# Appendix: Economic pad life under a groove-depth limit

## Premises and conventions

A model tungsten polishing step runs through identical pad cycles. Each cycle consists of a pad change, a requalification on $m=3$ monitor wafers, and $n$ product wafers. Pad age is counted in product wafers from the end of requalification. Costs are in an arbitrary unit u, and the quantity to be minimised is the cost per product wafer. Contributions that depend neither on pad age nor on the number of pad changes are left out, since they do not move the minimum.

The change cost $C$ is the sum of three assumed items:

- the pad, 600 u;
- lost tool time, including the time spent on the monitors, 1500 u;
- the monitor wafers, 100 u each.

This gives $C=$ 2400 u.

The expected loss on a wafer polished at pad age $x$ is $ax$, with an assumed $a=$ 0.0012 u per wafer of age. Each wafer is charged at the middle of its age interval, so the $k$-th product wafer costs $a(k-\tfrac12)$.

The grooves have an assumed initial depth $g_0=$ 0.75 mm, and the pad must be removed when they reach an assumed minimum depth $g_{\min}=$ 0.25 mm. Every wafer, monitor or product, removes an assumed $w=$ 400 nm of groove depth.

## Wrong attempt

**This attempt is wrong; its final step contains the error.**

The ageing loss summed over one cycle is

$$\sum_{k=1}^{n}a\left(k-\tfrac12\right)=\frac{a n^2}{2}.$$

Adding the change cost and dividing by $n$ gives the average cost

$$A(n)=\frac{C}{n}+\frac{a n}{2}.$$

With $n$ treated as a continuous variable, the stationary point follows from

$$\frac{dA}{dn}=-\frac{C}{n^2}+\frac a2=0,\qquad n_*=\sqrt{\frac{2C}{a}}.$$

At $n_*$ the change cost per wafer and the average ageing loss are both $\sqrt{aC/2}$, so $A(n_*)=\sqrt{2aC}$.

"The pad is therefore replaced after $n_*=$ 2000 product wafers, at an average cost of 2.40 u per wafer." **(Wrong answer.)**

## The symptom

After $n$ product wafers and $m$ monitors the wear law gives the groove depth

$$g(n)=g_0-w(n+m).$$

At the proposed replacement age this is −0.0512 mm. A negative depth is impossible: the plan calls for more wafers than the grooves can supply.

## The faulty line

The faulty line is "the pad is therefore replaced after $n_*$ product wafers". The stationary point was found over all $n>0$, whereas the pad can serve only those $n$ for which $g(n)\ge g_{\min}$. The step from stationary point to replacement age requires $n_*$ to lie in that range, and this was not checked.

## Mended derivation

The condition $g(n)\ge g_{\min}$ is equivalent to

$$n\le n_g=\frac{g_0-g_{\min}}{w}-m.$$

The monitors are subtracted because they wear the grooves without being product. Here $n_g=$ 1247 wafers, which is less than $n_*$.

To compare costs, substitute $C=a n_*^2/2$ into $A(n)$:

$$A(n)-A(n_*)=\frac{a}{2n}\left(n_*^2+n^2-2n n_*\right)=\frac{a\,(n_*-n)^2}{2n}.$$

The right-hand side is never negative, which confirms that $n_*$ is the minimum over all $n>0$. For $n<n_*$ the derivative $a/2-C/n^2$ is negative, so the cost falls all the way up to the groove limit. The economic life is therefore

$$n_{\rm opt}=\min\left(\sqrt{\frac{2C}{a}},\;n_g\right).$$

Both candidates are whole numbers for the present inputs, so no rounding is needed. The pad is replaced after **1247 product wafers**, at an average cost of **2.67 u per wafer**.

The plot below shows the average cost $A(n)$ against the number of product wafers per pad, with $C=$ 2400 u and $a=$ 0.0012 u per wafer of age held fixed. The cost is still falling at the groove limit $n_g$, and the minimum at $n_*$ lies beyond it, out of the pad's reach.

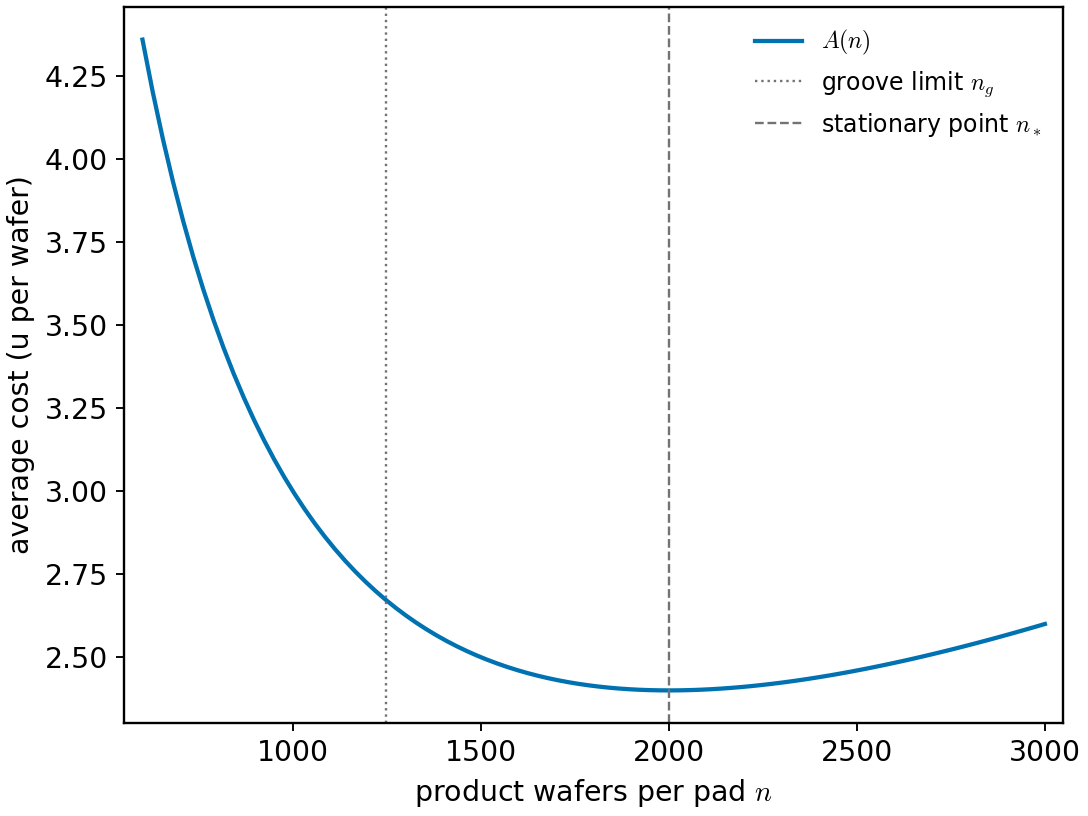

The equality of the two cost shares no longer holds. At $n_g$ the change cost is 1.92 u per wafer and the average ageing loss is 0.748 u per wafer.

With $a$ and $n_g$ fixed, the groove limit sets the life as long as

$$C>\frac{a n_g^2}{2},$$

which is 933 u here. A reduction of $C$ that stays above this value lowers the cost per wafer but leaves the replacement age unchanged.

## Size of the error

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Product wafers per pad | 2000 | 1247 |
| Average cost, u per wafer | 2.40 | 2.67 |
| Final groove depth, mm | −0.0512 | 0.250 |

The wrong attempt overstates the pad life by 753 wafers, or 60.4% of the mended life. It understates the average cost by

$$\Delta A=\frac{a\,(n_*-n_g)^2}{2n_g},$$

which is 0.273 u per wafer, or 10.2% of the mended cost. For a fixed long-run output, the number of pads required is 1.60 times the number that the wrong attempt predicts. These figures belong to the model with its assumed parameters.